\section{Dose-controlled charging of an irradiated oxide}

A model oxide layer of thickness $d=$ 500 nm lies on a grounded conducting substrate under a broad beam of 20 keV electrons. Its conductivity is $BG$, where $G$ is the absorbed dose rate, uniform in depth. The conductivity follows $G$ without delay, and dark conduction is set to zero. Charge retained from the beam sits in a thin sheet at the vacuum surface. The field above the sheet is zero, so a negative sheet charge of magnitude $\varepsilon F$ per area produces a uniform field of magnitude $F$ in the layer.

Let $J_0$ be the magnitude of the incident current density. Per unit incident charge, a fraction $\eta$ leaves into vacuum and a net fraction $\tau$ reaches the substrate ballistically, with $\eta+\tau<1$. Both are constant. The layer absorbs an energy $S$ per depth and incident electron, so that, with density $\rho$ and elementary charge $e$,
\begin{equation}
G=\frac{S J_0}{e\rho},\qquad Q=\int_0^t G\,dt'=\frac{S D}{e\rho},
\end{equation}
where $Q$ is the accumulated dose and $D$ the incident charge per area.

The assumed parameters are $\eta=$ 0.15, $\tau=$ 0.80, $S=$ 2.5 eV/nm, $\rho=$ 2200 kg/m$^3$, $\varepsilon/\varepsilon_0=$ 3.9 and $B=$ 10⁻¹⁴ (S/m)/(Gy/s). The exposure is $D=$ 0.005 C/m$^2$, which gives $Q=$ 5680 Gy.

\subsection*{Wrong attempt}

The following balance is wrong. It charges the surface with the whole incident current:
\begin{equation}
\varepsilon\frac{dF_{\rm w}}{dt}=J_0-BG F_{\rm w}. \label{eq:wrongbalance}
\end{equation}
For constant $J_0$ and $F_{\rm w}(0)=0$ it yields
\begin{equation}
F_{\rm w}=\frac{J_0}{BG}\left[1-\exp\left(-\frac{BQ}{\varepsilon}\right)\right],
\end{equation}
or 7.10 × 10⁷ V/m at the stated exposure.

\subsection*{Symptom and faulty line}

As $Q\to\infty$, the attempt gives a conduction current $BG F_{\rm w}=J_0$. The emitted and ballistic currents flow as well, so the total outflow is
\begin{equation}
(1+\eta+\tau)J_0,
\end{equation}
which is 1.95 times the inflow. In a steady state the two must be equal. The faulty line is Eq.~\eqref{eq:wrongbalance}: its source term includes charge that never stays in the layer.

\subsection*{Mended derivation}

Conduction has to balance the retained current alone:
\begin{equation}
J=(1-\eta-\tau)J_0,\qquad
\varepsilon\frac{dF}{dt}=J-BGF.
\end{equation}
Since $dQ=G\,dt$, division by $G$ gives
\begin{equation}
\varepsilon\frac{dF}{dQ}+BF=\frac{J}{G}
=(1-\eta-\tau)\frac{e\rho}{S}.
\end{equation}
The right-hand side is constant even if $J_0$ varies in time. Multiplication by $\exp(BQ/\varepsilon)/\varepsilon$ makes the left-hand side a total derivative:
\begin{equation}
\frac{d}{dQ}\left[F\exp\left(\frac{BQ}{\varepsilon}\right)\right]
=\frac{J}{\varepsilon G}\exp\left(\frac{BQ}{\varepsilon}\right).
\end{equation}
Integration from $F=0$ at $Q=0$ gives
\begin{equation}
F=\frac{J}{BG}\left[1-\exp\left(-\frac{BQ}{\varepsilon}\right)\right].
\end{equation}
At fixed $J/G$ the field depends on the accumulated dose, not on the writing speed. It saturates at $J/(BG)$, where the outflow $(\eta+\tau)J_0+J$ equals $J_0$.

\subsection*{Size of the error}

The mended field is 3.55 × 10⁶ V/m, and the surface potential is $-Fd=-$1.78 V. The wrong attempt gives $-$35.5 V. At every nonzero dose the ratio is
\begin{equation}
\frac{F_{\rm w}}{F}=\frac{J_0}{J}=\frac{1}{1-\eta-\tau},
\end{equation}
which equals 20 for the model layer.

The plot below shows $F_{\rm w}$ and $F$ against the accumulated dose on logarithmic axes, with $\eta$, $\tau$, $S$, $\rho$, $\varepsilon$ and $B$ held at their assumed values; the vertical line marks the stated exposure, $Q=$ 5680 Gy. Both fields rise and level off over the same range of dose, the mended one at 4.40 × 10⁶ V/m. The constant vertical distance between the curves is the ratio $J_0/J$, so the wrong source term changes the size of the field but not its dependence on dose.

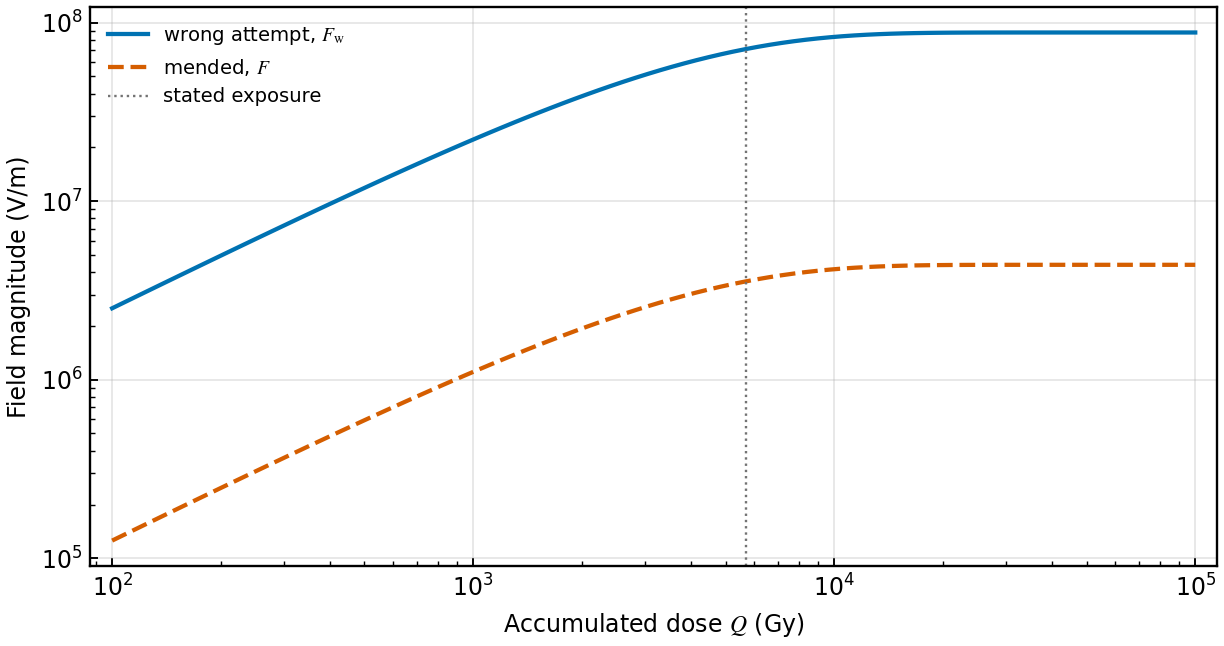

